\section*{Bogoliubov--de Gennes equations: limits for a small grain}

\paragraph{Equations.}
I take grand-canonical mean-field theory with a contact attraction $-g$, $g>0$, and a spin-independent one-particle Hamiltonian $H_0$ measured from the chemical potential $\mu$. With $\Delta=-g\langle\psi_\downarrow\psi_\uparrow\rangle$, up to a constant,
\begin{equation}
H=\int d^3r\,\Big[\sum_\sigma\psi_\sigma^\dagger H_0\psi_\sigma+\Delta\psi_\uparrow^\dagger\psi_\downarrow^\dagger+\Delta^*\psi_\downarrow\psi_\uparrow\Big].
\end{equation}
Substituting $\psi_\uparrow=\sum(u\gamma_\uparrow-v^*\gamma_\downarrow^\dagger)$, $\psi_\downarrow=\sum(u\gamma_\downarrow+v^*\gamma_\uparrow^\dagger)$ and demanding $[\gamma_\sigma,H]=E\gamma_\sigma$ for the fermions $\gamma_\sigma$, I obtain
\begin{equation}
H_0u+\Delta v=Eu,\qquad \Delta^*u-H_0^*v=Ev.
\end{equation}
Thermal averaging with $f=1/(e^{E/k_BT}+1)$ gives the self-consistency condition and density,
\begin{equation}
\Delta(\mathbf r)=g\sum_{E>0}uv^*(1-2f),\qquad
n(\mathbf r)=2\sum_{E>0}\big[|u|^2f+|v|^2(1-f)\big].
\end{equation}
For real $H_0$, uniform $\Delta>0$ and a normalised eigenfunction $H_0\phi=\xi\phi$, such as a plane wave, $(u,v)=(a,b)\phi$ yields
\begin{equation}
E=\sqrt{\xi^2+\Delta^2},\qquad a^2=1-b^2=\tfrac12(1+\xi/E),\qquad ab=\Delta/2E.
\end{equation}

\paragraph{Scaling.}
My model grain has volume $V$, $|\phi|^2=1/V$, and spin-degenerate levels $\xi_j=(j+\frac12)d$, paired within a cutoff energy $\omega_c$. With $\tau=2\pi k_BT$,
\begin{equation}\label{gap}
\frac1\lambda=d\sum_{|\xi_j|<\omega_c}\frac{\tanh(\pi E_j/\tau)}{2E_j},\qquad \lambda=\frac{g}{Vd}.
\end{equation}
Since $g$ is an energy times a volume, $\Delta/\omega_c$ depends on three pure numbers: $\lambda$, $d/\omega_c$, $\tau/\omega_c$.

\paragraph{Coupling.}
For $d,\tau\to0$, integration gives $\Delta=\omega_c/\sinh(1/\lambda)$. Defining $\Delta_0=2\omega_ce^{-1/\lambda}$,
\begin{equation}
\Delta\simeq\Delta_0(1+e^{-2/\lambda})\quad(\lambda\ll1),\qquad
\Delta\simeq\lambda\omega_c\Big(1-\frac1{6\lambda^2}\Big)\quad(\lambda\gg1),
\end{equation}
with the crossover at $\lambda\sim1$.

From here I take the limit $\omega_c\to\infty$ at fixed $\Delta_0,d,\tau$. I write the summand of \eqref{gap} as $(\tau/2\pi)\sum_k[(k+\frac12)^2\tau^2+E_j^2]^{-1}$ and Poisson-sum over both integers $j,k$. The zero harmonic is $\ln(2\omega_c/\Delta)$; the others are modified Bessel functions:
\begin{equation}\label{dual}
\ln\frac{\Delta}{\Delta_0}=\sum_{(m,l)\ne(0,0)}(-1)^{m+l}K_0\Big(2\pi\Delta\sqrt{m^2/d^2+l^2/\tau^2}\Big).
\end{equation}
Two parameters remain, $d/\Delta_0$ and $\tau/\Delta_0$, and they enter symmetrically.

\paragraph{Level spacing at $T=0$.}
For $d\ll\Delta_0$, the terms $m=\pm1$, $l=0$ give
\begin{equation}\label{small}
\Delta/\Delta_0\simeq1-\sqrt{d/\Delta_0}\,e^{-2\pi\Delta_0/d}.
\end{equation}
The lowest quasiparticle energy instead acquires a power-law correction, $E_{\min}=\sqrt{\Delta^2+d^2/4}\simeq\Delta+d^2/8\Delta$.

For $\Delta\ll d$, expanding \eqref{gap} gives
\begin{equation}
\frac1\lambda\simeq\ln\frac{4e^{\gamma_E}\omega_c}{d}-\frac{7\zeta(3)}{2}\frac{\Delta^2}{d^2},
\end{equation}
with Euler's constant $\gamma_E$. Hence
\begin{equation}\label{large}
d_c=2e^{\gamma_E}\Delta_0,\qquad
\Delta^2\simeq\frac{2d_c^2}{7\zeta(3)}\Big(1-\frac d{d_c}\Big).
\end{equation}
The sum decreases with $\Delta$, so no paired solution exists beyond $d_c$. This threshold depends on my placing $\mu$ between levels: a level at $\xi=0$ would contribute $d/2\Delta$ to \eqref{gap}, ensuring a solution at any spacing.

The level spacing $d/\Delta_0$ is varied in the figure, which compares the full solution for $\Delta$ at $T=0$ and $\omega_c\to\infty$ with the limits \eqref{small} and \eqref{large}. At first $\Delta$ stays exponentially close to $\Delta_0$; it then falls and vanishes as a square root at $d_c/\Delta_0=$ 3.56. The lowest quasiparticle energy $E_{\min}$ instead rises throughout and joins the unpaired value $d/2$ at $d_c$.

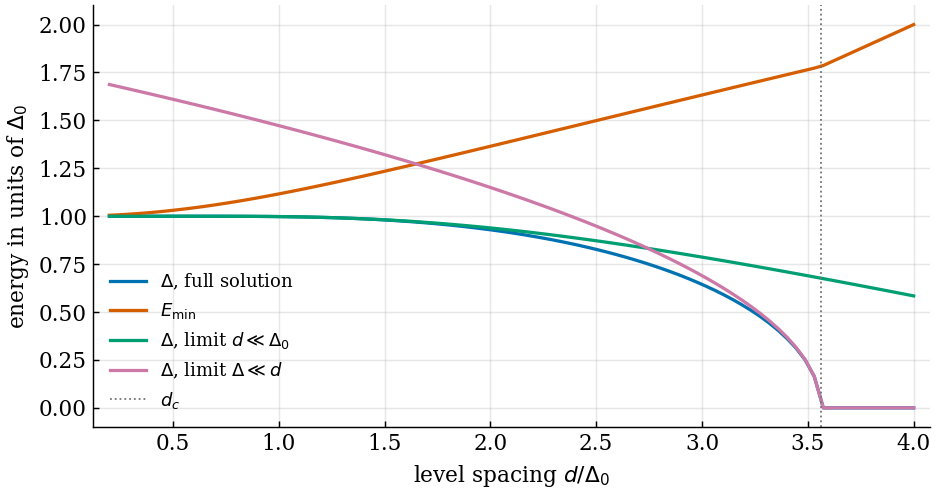

\paragraph{Temperature.}
For $d\to0$, I replace $d$ by $\tau$ in \eqref{small} and \eqref{large}, obtaining $k_BT_c=e^{\gamma_E}\Delta_0/\pi$ and
\begin{align}
\Delta/\Delta_0&\simeq1-\sqrt{2\pi k_BT/\Delta_0}\,e^{-\Delta_0/k_BT} &&(T\ll T_c),\\
\Delta^2&\simeq\frac{8\pi^2(k_BT_c)^2}{7\zeta(3)}\Big(1-\frac T{T_c}\Big) &&(T\to T_c^-).
\end{align}
For $d,\tau\ll\Delta_0$ the two exponential corrections add; discreteness dominates below $T_\times=d/2\pi k_B$.

\paragraph{Numbers.}
To model an aluminium grain of radius $R=$ 5 nm, I set $\omega_c=k_B\Theta_D$ with the compiled Debye temperature 428 K (Wikipedia). I assume $\lambda=$ 0.17 and free electrons of density $n=$ 180 nm$^{-3}$. Their density of states per spin fixes
\begin{equation}
d=\frac{2\pi^2\hbar^2}{m_ek_FV}\propto R^{-3},\qquad k_F=(3\pi^2n)^{1/3},
\end{equation}
so $\lambda$ is independent of $R$ at fixed $g$.

The model gives $\Delta_0=$ 0.206 meV, $d=$ 0.164 meV, bulk $T_c=$ 1.35 K and $T_\times=$ 0.304 K. In the limit $\omega_c\to\infty$, at $T=0$ and this $d/\Delta_0=$ 0.80, solving \eqref{dual} puts $\Delta$ below $\Delta_0$ by 0.034\%, against 0.035\% from \eqref{small}, while $E_{\min}$ exceeds $\Delta_0$ by 7.7\%. For this grain the finite cutoff shifts $\Delta$ more than the exponential term does: solving \eqref{gap} with $\omega_c=k_B\Theta_D$ puts $\Delta$ below $\Delta_0$ by 0.15\%. The spacing reaches $\Delta_0$ at $R=$ 4.64 nm, and by \eqref{large} the paired mean-field solution ends at $R=$ 3.04 nm.